# Goldstone condition on the transverse spin response

## Conventions and statement

**What $m$ and $b$ denote.** The electrons, of mass $m_e$, are at zero temperature, with no spin–orbit coupling and no vector potential. The spin density $\mathbf m$ is the density of the Pauli vector $\boldsymbol\sigma$. Fields are energies and couple as $-\mathbf b\cdot\boldsymbol\sigma$. In an external potential $v$ and field $\mathbf b$, the energy and the Kohn–Sham Hamiltonian are

$$E=T_s+E_H+E_{xc}+\int(vn-\mathbf b\cdot\mathbf m)\,d^3r,\qquad h_s=-\frac{\hbar^2\nabla^2}{2m_e}+v_s-\mathbf b_s\cdot\boldsymbol\sigma,$$

with $\mathbf b_s=\mathbf b+\mathbf b_{xc}$ and $\mathbf b_{xc}=-\delta E_{xc}/\delta\mathbf m$. The reference state is self-consistent and collinear along $z$, with components $m=n_\uparrow-n_\downarrow$, $b$, $b_{xc}$ and $b_s$. Levels of both spins are filled up to one chemical potential $\mu$.

**Why one transverse component suffices.** A spin rotation by $\pi$ about $z$ preserves the reference state and reverses $m_x$ and $m_y$, so neither couples linearly to $n$ or $m_z$. Complex conjugation reverses $\sigma_y$ and preserves $\sigma_x$, so $x$ does not couple to $y$. A rotation by $\pi/2$ makes the $x$ and $y$ responses equal.

**Signs of the kernels.** The static transverse kernels are

$$\chi_s(\mathbf r,\mathbf r')=\frac{\delta m_x(\mathbf r)}{\delta b_{s,x}(\mathbf r')},\qquad f_{xc}(\mathbf r,\mathbf r')=\frac{\delta b_{xc,x}(\mathbf r)}{\delta m_x(\mathbf r')}.$$

Thus $f_{xc}$ is minus the second derivative of $E_{xc}$. A product of kernels, or of a kernel and a function, implies integration over the shared coordinate. Self-consistency, $\delta m_x=\chi_s(\delta b_x+f_{xc}\,\delta m_x)$, reads

$$(1-\chi_sf_{xc})\,\delta m_x=\chi_s\,\delta b_x.\tag{1}$$

**What is to be shown.** The two identities

$$\int\chi_s(\mathbf r,\mathbf r')\,b_s(\mathbf r')\,d^3r'=m(\mathbf r),\qquad \int f_{xc}(\mathbf r,\mathbf r')\,m(\mathbf r')\,d^3r'=b_{xc}(\mathbf r)\tag{2}$$

combine to give

$$(1-\chi_sf_{xc})\,m=\chi_s(b_s-b_{xc})=\chi_s\,b.\tag{3}$$

For a state polarised without external field, $\chi_sb_{xc}=m$, and $m(\mathbf r)$ is a zero mode of $1-\chi_sf_{xc}$. This is the Goldstone condition.

## First derivation: rigid spin rotation

**Rotating the Kohn–Sham system.** The operator $U=\exp(-i\theta\sigma_y/2)$, with constant $\theta$, commutes with the kinetic energy and with $v_s$, and

$$U\sigma_zU^\dagger=\sigma_z\cos\theta+\sigma_x\sin\theta.$$

Hence $Uh_sU^\dagger$ is the Kohn–Sham Hamiltonian with the field $b_s(\sin\theta,0,\cos\theta)$. Its eigenvalues and occupations are those of $h_s$, and its orbitals are the rotated ones. Its density is therefore $n$ and its spin density is $m(\sin\theta,0,\cos\theta)$.

To first order in $\theta$, the perturbation $\delta b_{s,x}=\theta b_s(\mathbf r)$ has produced the response $\delta m_x=\theta m(\mathbf r)$. Inserting this pair in the definition of $\chi_s$ gives the first identity of (2). The whole field in $h_s$ has turned, which is why $b_s$ appears there.

**Why $E_{xc}$ is invariant.** The constrained search defines $T_s+E_H+E_{xc}$ as the minimum of kinetic plus Coulomb energy over states with given $n$ and $\mathbf m$, and $T_s$ as the minimum of the kinetic energy. Applying $U$ to every electron maps the states with $(n,\mathbf m)$ one to one onto those with $(n,\mathcal R\mathbf m)$, where $\mathcal R$ is the corresponding rotation matrix, and changes neither energy. Both minima are thus invariant. Since $E_H$ does not depend on $\mathbf m$,

$$E_{xc}[n,\mathcal R\mathbf m]=E_{xc}[n,\mathbf m].$$

**From invariance to the kernel.** Differentiating with respect to $\mathbf m(\mathbf r)$ gives $\mathbf b_{xc}[n,\mathcal R\mathbf m]=\mathcal R\,\mathbf b_{xc}[n,\mathbf m]$. To first order, $\delta m_x=\theta m$ produces $\delta b_{xc,x}=\theta b_{xc}$, which is the second identity of (2). Equation (3) follows. If the kernel is local, as in the local spin density approximation (LSDA), that identity fixes it:

$$f_{xc}(\mathbf r,\mathbf r')=\frac{b_{xc}(\mathbf r)}{m(\mathbf r)}\,\delta(\mathbf r-\mathbf r').\tag{4}$$

**Why the mode lies at $q=0$.** In a uniform gas the kernels depend on $\mathbf r-\mathbf r'$, and acting on a constant selects their Fourier component at $q=0$. Then $\chi_s(0)=m/b_s$ and $f_{xc}(0)=b_{xc}/m$. With the interacting response $\chi=\delta m_x/\delta b_x$ from (1),

$$1-\chi_s(0)f_{xc}(0)=\frac{b}{b_s},\qquad \chi(0)=\frac mb.\tag{5}$$

A gas held polarised by an external field has no zero mode. A spontaneously polarised gas has one.

## Second derivation: sum over orbitals

**The response as a sum.** Let $\varphi_{i\uparrow}$ and $\varphi_{j\downarrow}$ be real orthonormal eigenfunctions of $h_{\uparrow,\downarrow}=-\hbar^2\nabla^2/2m_e+v_s\mp b_s$, with energies $\varepsilon$ and occupations $w$. The perturbation $-\delta b_{s,x}\sigma_x$ connects opposite spins. First-order perturbation theory changes the one-particle density matrix by

$$\delta\gamma_{i\uparrow,j\downarrow}=\frac{w_{i\uparrow}-w_{j\downarrow}}{\varepsilon_{j\downarrow}-\varepsilon_{i\uparrow}}\,\langle\varphi_{i\uparrow}|\delta b_{s,x}|\varphi_{j\downarrow}\rangle,$$

where pairs of equal occupation contribute zero. This element and its transpose contribute equally to $\delta m_x$, so

$$\chi_s(\mathbf r,\mathbf r')=2\sum_{ij}\frac{w_{i\uparrow}-w_{j\downarrow}}{\varepsilon_{j\downarrow}-\varepsilon_{i\uparrow}}\,\varphi_{i\uparrow}(\mathbf r)\varphi_{j\downarrow}(\mathbf r)\,\varphi_{i\uparrow}(\mathbf r')\varphi_{j\downarrow}(\mathbf r').\tag{6}$$

**How the denominators cancel.** The two Hamiltonians differ by $h_\downarrow-h_\uparrow=2b_s$. Take the matrix element of this difference, with $h_\uparrow$ acting to the left and $h_\downarrow$ to the right:

$$2\langle\varphi_{i\uparrow}|b_s|\varphi_{j\downarrow}\rangle=(\varepsilon_{j\downarrow}-\varepsilon_{i\uparrow})\,\langle\varphi_{i\uparrow}|\varphi_{j\downarrow}\rangle.$$

Applying (6) to $b_s$ therefore leaves

$$(\chi_sb_s)(\mathbf r)=\sum_{ij}(w_{i\uparrow}-w_{j\downarrow})\,\varphi_{i\uparrow}(\mathbf r)\varphi_{j\downarrow}(\mathbf r)\,\langle\varphi_{i\uparrow}|\varphi_{j\downarrow}\rangle.\tag{7}$$

In the term with $w_{i\uparrow}$, completeness of the down orbitals turns the sum over $j$ into $\varphi_{i\uparrow}(\mathbf r)$, and the term becomes $n_\uparrow$. In the term with $w_{j\downarrow}$, completeness of the up orbitals gives $n_\downarrow$. The right side is $m$, which proves the first identity of (2).

**The kernel by direct differentiation.** In LSDA, $E_{xc}=\int e_{xc}(n,|\mathbf m|)\,d^3r$. With $\hat{\mathbf e}=\mathbf m/|\mathbf m|$ and primes for derivatives with respect to $|\mathbf m|$, the field is $\mathbf b_{xc}=-e_{xc}'\hat{\mathbf e}$, and

$$\frac{\partial b_{xc,\alpha}}{\partial m_\beta}=-e_{xc}''\,\hat e_\alpha\hat e_\beta-\frac{e_{xc}'}{|\mathbf m|}\,(\delta_{\alpha\beta}-\hat e_\alpha\hat e_\beta).$$

The second derivative $e_{xc}''$ belongs to the longitudinal response. The $xx$ element at $\hat{\mathbf e}=\pm\hat{\mathbf z}$ is $b_{xc}/m$. This establishes (4), hence the second identity of (2), hence (3).

**The sum for the partly polarised gas.** Let the Fermi radii be $k_\uparrow>k_\downarrow>0$, with $n_\sigma=k_\sigma^3/6\pi^2$. The common chemical potential requires $\kappa^2\equiv k_\uparrow^2-k_\downarrow^2=4m_eb_s/\hbar^2$. Write (6) in plane waves and shift the momentum in the down-spin term. With $\sigma=\pm1$ and principal-value integrals,

$$\chi_s(q)=\frac{4m_e}{\hbar^2}\sum_\sigma\int_{k<k_\sigma}\frac{d^3k}{(2\pi)^3}\,\frac1{q^2+2\mathbf k\cdot\mathbf q+\sigma\kappa^2}.$$

The angular integral gives a logarithm. The radial one, with $x=k/k_\sigma$, is

$$G(u)=\int_0^1x\ln\left|\frac{u+x}{u-x}\right|dx=u+\frac{1-u^2}{2}\ln\left|\frac{u+1}{u-1}\right|,$$

so that

$$\chi_s(q)=\frac{m_e}{2\pi^2\hbar^2q}\sum_\sigma k_\sigma^2\,G(u_\sigma),\qquad u_\sigma=\frac{q^2+\sigma\kappa^2}{2k_\sigma q}.\tag{8}$$

**The limit of long wavelength.** For $q<k_\uparrow-k_\downarrow$ both $|u_\sigma|$ exceed 1, and $G=2/(3u)+2/(15u^3)+\dots$ gives

$$\chi_s(q)=\frac{m_e}{2\pi^2\hbar^2}\sum_\sigma\left[\frac{4k_\sigma^3}{3(q^2+\sigma\kappa^2)}+\frac{16k_\sigma^5q^2}{15(q^2+\sigma\kappa^2)^3}+\dots\right].\tag{9}$$

At $q\to0$ this is $4m_em/\hbar^2\kappa^2=m/b_s$, which with (4) reproduces (5). Collecting the terms in $q^2$,

$$\eta(q)\equiv\frac{\chi_s(q)}{\chi_s(0)}=1-\lambda^2q^2+O(q^4),$$

$$\lambda^2=\frac{5\kappa^2(k_\uparrow^3+k_\downarrow^3)-4(k_\uparrow^5-k_\downarrow^5)}{5\kappa^4(k_\uparrow^3-k_\downarrow^3)}=\frac{k_\uparrow^2+3k_\uparrow k_\downarrow+k_\downarrow^2}{5(k_\uparrow+k_\downarrow)^2(k_\uparrow^2+k_\uparrow k_\downarrow+k_\downarrow^2)}>0.\tag{10}$$

## What each route assumes

**Both routes.** They use a collinear, self-consistent reference state and a static linear response, with $\chi_s$ and $f_{xc}$ evaluated at that same state. The zero mode needs the further premises $b=0$ and $m\not\equiv0$.

**The rotation route.** It assumes that the kinetic energy, the scalar potential and the interaction commute with a global spin rotation, and that $E_{xc}$ is twice differentiable at the reference state. Locality is not used before (4). Equations (2), (3) and (5) therefore hold for the constrained-search functional and for any differentiable approximation with the same invariance. The route determines each kernel's action on a single function, so in the gas it gives no information at $q\ne0$.

**The orbital route.** It assumes that $h_\uparrow$ and $h_\downarrow$ differ by $2b_s$ and by nothing else, that no discrete level lies at $\mu$, and that both orbital sets are complete. Its kernel assumes the LSDA form and $m(\mathbf r)\neq0$. In return it supplies $\chi_s$ at every $q$.

**What incompleteness does.** Drop a set of empty down orbitals from (6), and let $Q$ project onto them. By (7), the space integral of $\chi_sb_s$ then falls short of the total moment by $\sum_iw_{i\uparrow}\|Q\varphi_{i\uparrow}\|^2$. The condition is violated unless the dropped orbitals are orthogonal to all occupied up orbitals.

## Consequence for force-theorem exchange

**What is compared.** Take the uniform gas with $b=0$ and the conical spiral

$$\hat{\mathbf e}(\mathbf r)=(\sin\theta\cos\mathbf q\cdot\mathbf r,\ \sin\theta\sin\mathbf q\cdot\mathbf r,\ \cos\theta).$$

A Heisenberg energy $-\tfrac12\iint J(\mathbf r-\mathbf r')\,\hat{\mathbf e}(\mathbf r)\cdot\hat{\mathbf e}(\mathbf r')\,d^3r\,d^3r'$ assigns it the cost $\tfrac12\theta^2[J(0)-J(q)]$ per volume, to order $\theta^2$. Each prescription for the spiral energy thus defines exchange parameters.

**Prescribing the moment.** Set $\mathbf m=m\hat{\mathbf e}$ at fixed $n$. Since $\delta T_s/\delta\mathbf m=\mathbf b_s$, the transverse second derivative of $E$ is $\chi_s^{-1}-f_{xc}$. The transverse amplitude is $m\theta$. The change $-m\theta^2/2$ of $m_z$ costs nothing at this order, because $E$ is stationary. Hence

$$\delta e=\tfrac12m^2\theta^2\left[\frac1{\chi_s(q)}-f_{xc}(q)\right].\tag{11}$$

In LSDA the kernel is independent of $q$, and the Goldstone condition makes it $1/\chi_s(0)=b_{xc}/m$:

$$\delta e_{\rm LSDA}=\tfrac12\theta^2\,mb_{xc}\,\frac{1-\eta}{\eta}.\tag{12}$$

**Prescribing the field.** The force-theorem energy is the change of the sum of occupied eigenvalues when the field becomes $b_{xc}\hat{\mathbf e}$, at fixed $v_s$ and electron number. The longitudinal change $-b_{xc}\theta^2/2$ contributes $+mb_{xc}\theta^2/2$ in first order. The transverse field contributes $-\chi_s(q)b_{xc}^2\theta^2/2$ in second order. With $m=\chi_s(0)b_{xc}$,

$$\delta e_{\rm FT}=\tfrac12\theta^2b_{xc}^2\,[\chi_s(0)-\chi_s(q)]=\tfrac12\theta^2\,mb_{xc}\,(1-\eta).\tag{13}$$

This corresponds to $J_{\rm FT}(q)=b_{xc}^2\chi_s(q)$.

**Why they differ.** A field tilted by $\theta$ induces the transverse moment $\chi_s(q)b_{xc}\theta=\eta m\theta$, so the moment tilts by $\eta\theta$. The Goldstone condition makes the two angles equal at $q=0$. Equations (12) and (13) give $\delta e_{\rm FT}=\eta\,\delta e_{\rm LSDA}$ and

$$\delta e_{\rm LSDA}-\delta e_{\rm FT}=\tfrac12\theta^2mb_{xc}\frac{(1-\eta)^2}{\eta}=\tfrac12\theta^2mb_{xc}\,\lambda^4q^4+O(q^6).$$

No occupation quotient in (6) is negative, so $\eta$ and $mb_{xc}$ are positive and the force-theorem energy does not exceed the LSDA energy.

**The stiffness is shared.** Define $\rho_s$ by $\delta e=\tfrac12\rho_s\theta^2q^2+O(q^4)$. Both prescriptions give

$$\rho_s=mb_{xc}\lambda^2.$$

This equality uses locality. For a kernel $f_{xc}(q)=f_{xc}(0)+f_2q^2+\dots$, equation (11) adds $-m^2f_2$ to the stiffness, and (13) lacks that term.

**Short wavelengths separate them.** For $q\gg k_\uparrow$ the series (9) applies again and gives $\chi_s\simeq4m_en/\hbar^2q^2$. Then $\delta e_{\rm FT}$ tends to the constant $\tfrac12\theta^2mb_{xc}$, while $\delta e_{\rm LSDA}$ grows as $\theta^2\hbar^2m^2q^2/8m_en$.

## A model gas in numbers

**A partly polarised minimum.** Assume the model $e_{xc}=e_0(n)-Im^2/4$ with constant $I$, so that $b_{xc}=Im/2$ and $f_{xc}=I/2$. Define $k_F=(3\pi^2n)^{1/3}$, $E_F=\hbar^2k_F^2/2m_e$, $\zeta=m/n$ and $g=In/E_F$. Then $k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3}$. At $b=0$ the $\zeta$-dependent energy per electron, in units of $E_F$, is

$$\tfrac3{10}\left[(1+\zeta)^{5/3}+(1-\zeta)^{5/3}\right]-\tfrac14g\zeta^2.$$

It is stationary when $(1+\zeta)^{2/3}-(1-\zeta)^{2/3}=g\zeta$. For an assumed $g$ = 1.4 the minimum lies at $\zeta$ = 0.723. The model then has $b_{xc}$ = 0.506 $E_F$, $\lambda^2$ = 0.0929 $k_F^{-2}$ and $\rho_s$ = 0.0339 $nE_F/k_F^2$.

**The same model held by a field.** With an assumed weaker coupling $g$ = 1, maintaining $\zeta$ = 0.5 takes $b$ = 0.0902 $E_F$. By (5), $1-\chi_s(0)f_{xc}(0)$ is then 0.265, and there is no zero mode.

**Spiral energies.** For the spontaneously polarised model, (8), (12) and (13) give the following values, with energies in units of $\tfrac12\theta^2mb_{xc}$.

| $q/k_F$ | $\eta$ | $\delta e_{\rm FT}$ | $\delta e_{\rm LSDA}$ |
|---|---|---|---|
| 0.2 | 0.9963 | 0.003724 | 0.003738 |
| 0.5 | 0.9764 | 0.02357 | 0.02414 |
| 1 | 0.9010 | 0.09900 | 0.1099 |
| 1.5 | 0.7518 | 0.2482 | 0.3302 |
| 3 | 0.1624 | 0.8376 | 5.156 |

The force theorem falls short of the LSDA energy by the fraction $1-\eta$, which is 0.37 percent at $q$ = 0.2 $k_F$ and 84 percent at $q$ = 3 $k_F$.

The two spiral energies follow the same stiffness term $\lambda^2q^2$ at long wavelength and separate beyond $q\approx k_F$: the force-theorem energy levels off at $\tfrac12\theta^2mb_{xc}$, while the LSDA energy keeps rising, eventually as $q^2$. The curves are (12) and (13) on logarithmic axes, with $\eta$ from (8), for the spontaneously polarised model with $g$ = 1.4 and $\zeta$ = 0.723.

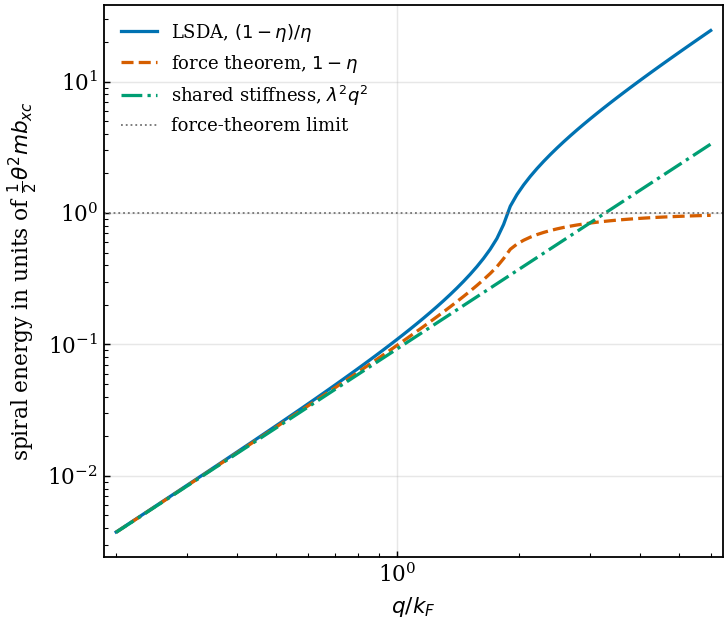

